# How steeply must a susceptor be tilted to cancel precursor depletion?

**Question.** I deposit silicon from SiH₂Cl₂ diluted in H₂ at 1050 °C and 100 Torr in a horizontal channel. The susceptor is the floor, a flat inert plate is the ceiling, and the gas flows between them. The gas loses precursor on its way, so I want to tilt the susceptor to narrow the gap downstream and get the same growth rate everywhere. Is a straight slope the right shape, and which angle does it need? I would like to see where the transport coefficient comes from, too.

---

**Answer.** Yes, a straight slope is the right shape when growth is limited by transport. With $D$ the diffusion coefficient of the precursor, $H_0$ the gap and $U_0$ the mean gas velocity at the leading edge, the angle follows from

$$\tan\theta=\frac{aD}{U_0H_0},$$

where $a$ is a pure number fixed by the shape of the velocity profile. The derivation first shows that $a$ is the same at every position, even though the gap changes, and then finds the gap that makes the flux uniform.

## Premises and conventions

Let $x$ run downstream along the ceiling from the leading edge of the susceptor, and let $y$ run from the ceiling ($y=0$) to the susceptor ($y=H(x)$). Nothing varies across the width. The premises are:

1. The gas has uniform temperature and pressure, and the precursor is dilute. The volume flow per unit width, $Q=UH$, is then the same at every $x$, with $U(x)$ the mean velocity, and $D$ is constant.
2. The flow is steady and its profile keeps its shape: $u=(Q/H)\,g(\eta)$ with $\eta=y/H$ and $\int_0^1 g\,d\eta=1$. The function $g$ is continuous and positive for $0<\eta<1$.
3. Every precursor molecule that reaches the susceptor reacts, so its number density $c$ vanishes there. No precursor is made or lost in the gas or at the ceiling.
4. The slope is small. Terms of relative order $H'^2$ are dropped, and so is diffusion along $x$; the size of the latter is checked below.
5. At $x=0$ the concentration already has its developed profile across the gap, as defined in step 2.

The flux $J$ counts molecules per unit time and per unit area projected onto the ceiling. The true susceptor area is larger by $\sqrt{1+H'^2}$, which is a constant factor on a straight slope.

## Step 1: transport equation in the narrowing gap

The stream function $\psi=Q\int_0^{\eta}g\,d\eta'$ gives $u=\partial\psi/\partial y$ as required. The other velocity component is

$$v=-\frac{\partial\psi}{\partial x}=-Qg\,\frac{\partial\eta}{\partial x}=Qg\,\frac{\eta H'}{H}=u\,\eta H'.$$

Steady convection and diffusion across the gap obey

$$u\,\frac{\partial c}{\partial x}\Big|_y+v\,\frac{\partial c}{\partial y}=D\,\frac{\partial^2c}{\partial y^2}.$$

Now use $x$ and $\eta$ as variables. The chain rule gives

$$\frac{\partial c}{\partial x}\Big|_y=\frac{\partial c}{\partial x}\Big|_\eta-\frac{\eta H'}{H}\frac{\partial c}{\partial\eta},\qquad \frac{\partial c}{\partial y}=\frac1H\frac{\partial c}{\partial\eta}.$$

On the left side the two terms with $H'$ cancel, because $v=u\eta H'$. What remains, after multiplication by $H$, is

$$Q\,g(\eta)\,\frac{\partial c}{\partial x}\Big|_\eta=\frac{D}{H(x)}\frac{\partial^2c}{\partial\eta^2}.\tag{1}$$

## Step 2: why $a$ is constant

Try $c=C(x)\,\varphi(\eta)$ with the normalisation $\int_0^1 g\varphi\,d\eta=1$. Then $C$ is the flow-weighted mean concentration, and $QC$ is the precursor flow per unit width. Separating variables in (1) gives

$$\frac{QH}{D}\,\frac{C'}{C}=\frac{\varphi''}{g\varphi}=-a.$$

The left side depends on $x$ and the middle on $\eta$, so $a$ is a constant. It is an eigenvalue of

$$\varphi''+a\,g\,\varphi=0,\qquad \varphi'(0)=0,\qquad \varphi(1)=0.\tag{2}$$

The first boundary condition says that the ceiling is inert, the second that the susceptor consumes all arriving precursor. By Sturm–Liouville theory the eigenfunction of the lowest eigenvalue has one sign inside the gap, while the higher ones change sign. A concentration cannot be negative, so the developed profile is the lowest mode.

Integrate (2) over the gap:

$$\varphi'(1)-\varphi'(0)=-a\int_0^1g\varphi\,d\eta\quad\Longrightarrow\quad\varphi'(1)=-a.$$

The flux to the susceptor is therefore

$$J=-D\,\frac{\partial c}{\partial y}\Big|_{y=H}=-\frac{DC}{H}\varphi'(1)=\frac{aDC(x)}{H(x)}.\tag{3}$$

The eigenvalue problem (2) contains neither $H$ nor $x$. The same $a$ thus holds along the whole tilted channel.

## Step 3: the gap that gives uniform flux

The separated equation for $C$ is the precursor balance:

$$Q\,\frac{dC}{dx}=-\frac{aDC}{H}=-J.\tag{4}$$

Uniform growth requires $J(x)=J(0)$. By (3) this means $C/H=C_0/H_0$, with $C_0=C(0)$, so

$$C(x)=C_0\,\frac{H(x)}{H_0}.$$

Insert this into (4):

$$\frac{QC_0}{H_0}\frac{dH}{dx}=-\frac{aDC_0}{H_0}\quad\Longrightarrow\quad\frac{dH}{dx}=-\frac{aD}{Q}.$$

The right side is constant. Integration from the leading edge gives

$$\boxed{H(x)=H_0-\frac{aD}{Q}\,x,\qquad\tan\theta=\frac{aD}{Q}=\frac{aD}{U_0H_0}}$$

Concentration and gap shrink by the same factor, and their ratio stays fixed. The consumed fraction at $x$ is

$$1-\frac{C}{C_0}=\frac{x\tan\theta}{H_0},$$

so the susceptor must be shorter than $H_0/\tan\theta$, where gap and precursor would both reach zero.

## Step 4: what another slope does

Write $\kappa=aD/Q$ for the required slope, and let the actual gap be $H=H_0-sx$ with $s>0$ and $sx<H_0$. Equation (4) integrates to

$$\ln\frac{C}{C_0}=-\kappa\int_0^x\frac{dx'}{H_0-sx'}=\frac{\kappa}{s}\ln\!\left(1-\frac{sx}{H_0}\right).$$

Division by $H/H_0=1-sx/H_0$ gives the flux profile

$$\frac{J(x)}{J(0)}=\left(1-\frac{sx}{H_0}\right)^{\kappa/s-1}.\tag{5}$$

For $s=\kappa$ the exponent is zero and the flux is uniform, which confirms that the linear gap is sufficient as well as necessary. For $s<\kappa$ the exponent is positive and growth falls downstream. For $s>\kappa$ it is negative and growth rises downstream. As $s\to0$, (5) becomes the result for a parallel channel,

$$\frac{J(x)}{J(0)}=e^{-\kappa x/H_0}.$$

## Step 5: check on diffusion along the flow

The solution for the correct slope is $c=(C_0/H_0)\,H\varphi(y/H)$ with $H'=-\tan\theta$. Differentiating at fixed $y$ gives

$$\frac{\partial c}{\partial x}=\frac{C_0H'}{H_0}\,(\varphi-\eta\varphi'),\qquad
\frac{\partial^2c}{\partial x^2}=\frac{C_0H'^2}{H_0H}\,\eta^2\varphi'',\qquad
\frac{\partial^2c}{\partial y^2}=\frac{C_0}{H_0H}\,\varphi''.$$

The omitted diffusion term is thus $\eta^2\tan^2\theta$ times the retained one. Since $\eta\le1$, this ratio is at most $\tan^2\theta$ anywhere in the gap.

## Step 6: the number $a$ for a parabolic profile

Take $g=6\eta(1-\eta)$, which vanishes at both walls and has unit mean. Expand $\varphi$ in the functions $\chi_m=\cos(k_m\eta)$ with $k_m=(m+\tfrac12)\pi$ and $m=0,1,2,\dots$ Each of them satisfies both boundary conditions in (2). Multiplying (2) by $\chi_m$ and integrating by parts gives

$$\int_0^1\varphi'\chi_m'\,d\eta=a\int_0^1g\,\varphi\,\chi_m\,d\eta.$$

For the expansion coefficients $b_n$ this is the matrix problem $\sum_nK_{mn}b_n=a\sum_nB_{mn}b_n$, with $K_{mn}=\tfrac12k_m^2\delta_{mn}$ and

$$B_{mn}=\begin{cases}\tfrac12,&m=n\\[2pt]-\dfrac{6}{\pi^2(m-n)^2},&m-n\text{ even and nonzero}\\[8pt]-\dfrac{6}{\pi^2(m+n+1)^2},&m-n\text{ odd.}\end{cases}$$

The entries follow from writing the product of two cosines as a sum and integrating each term against $g$. With the first 16 functions the lowest eigenvalue is $a=$ 2.430.

## Numerical illustration

Consider a model reactor with SiH₂Cl₂ in H₂ at 1050 °C and 100 Torr, and with the parabolic profile. The channel is 30 cm wide, the gap at the leading edge is 4 cm, and the susceptor is 30 cm long. The total gas feed is 1000 cm³/s, stated at 273.15 K and 1 atm. The mean precursor mole fraction at the leading edge is 0.005. The diffusion coefficient at the reactor conditions is an assumed 30 cm²/s.

**Flow.** The ideal-gas law converts the feed to reactor conditions. Dividing by the width gives $Q=$ 1230 cm²/s, and hence $U_0=Q/H_0=$ 307 cm/s.

**Tilt.** The required slope is $\tan\theta=aD/Q=$ 0.0594, which means $\theta=$ 3.40°. The gap narrows from 4 cm to 2.22 cm at the end of the susceptor. A fraction 0.446 of the precursor is consumed on the way. The ratio bound from step 5 is $\tan^2\theta=$ 0.0035.

**Growth rate.** The ideal-gas law gives $C_0=$ 3.65 × 10¹⁵ cm⁻³, and (3) gives $J=$ 6.65 × 10¹⁶ cm⁻² s⁻¹. Let each reacting molecule leave one silicon atom in the film, with an assumed volume of 0.02 nm³ per atom. The film then grows by 13.3 nm/s, measured perpendicular to the ceiling, at every point of the susceptor.

Step 4 gives the growth rate along the susceptor for other slopes $s$, plotted here relative to the leading edge with $H_0=$ 4 cm, $Q=$ 1230 cm²/s and $D=$ 30 cm²/s held fixed. Growth falls downstream when the slope is too small and stays uniform at $s=\tan\theta$. When the slope is too large, growth rises, and ever more steeply towards the end of the susceptor.

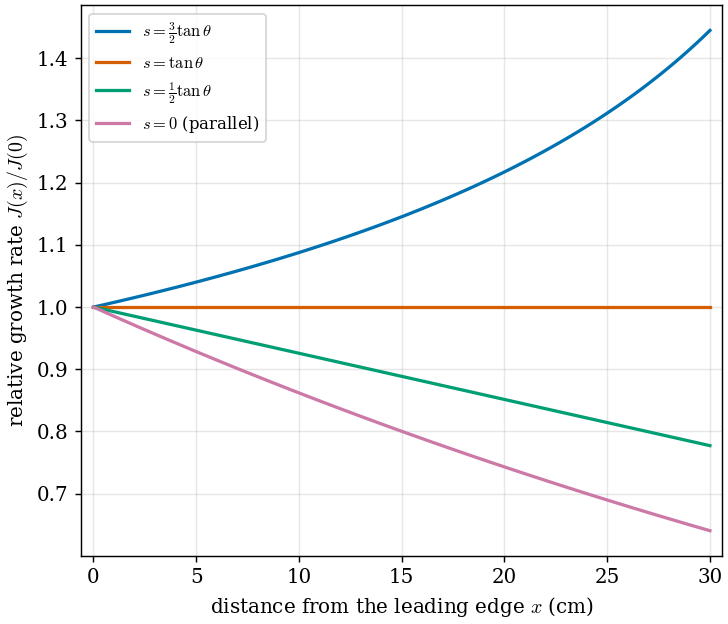

Equation (5) compares this tilt with other slopes in the same model reactor:

| Slope $s$ | Growth rate at the end relative to the leading edge |
|---|---|
| 0 (parallel) | 0.640 |
| $\tfrac12\tan\theta$ | 0.777 |
| $\tan\theta$ | 1 |
| $\tfrac32\tan\theta$ | 1.44 |

For this model reactor, the answer is a straight susceptor raised toward the ceiling in the flow direction by 3.40°.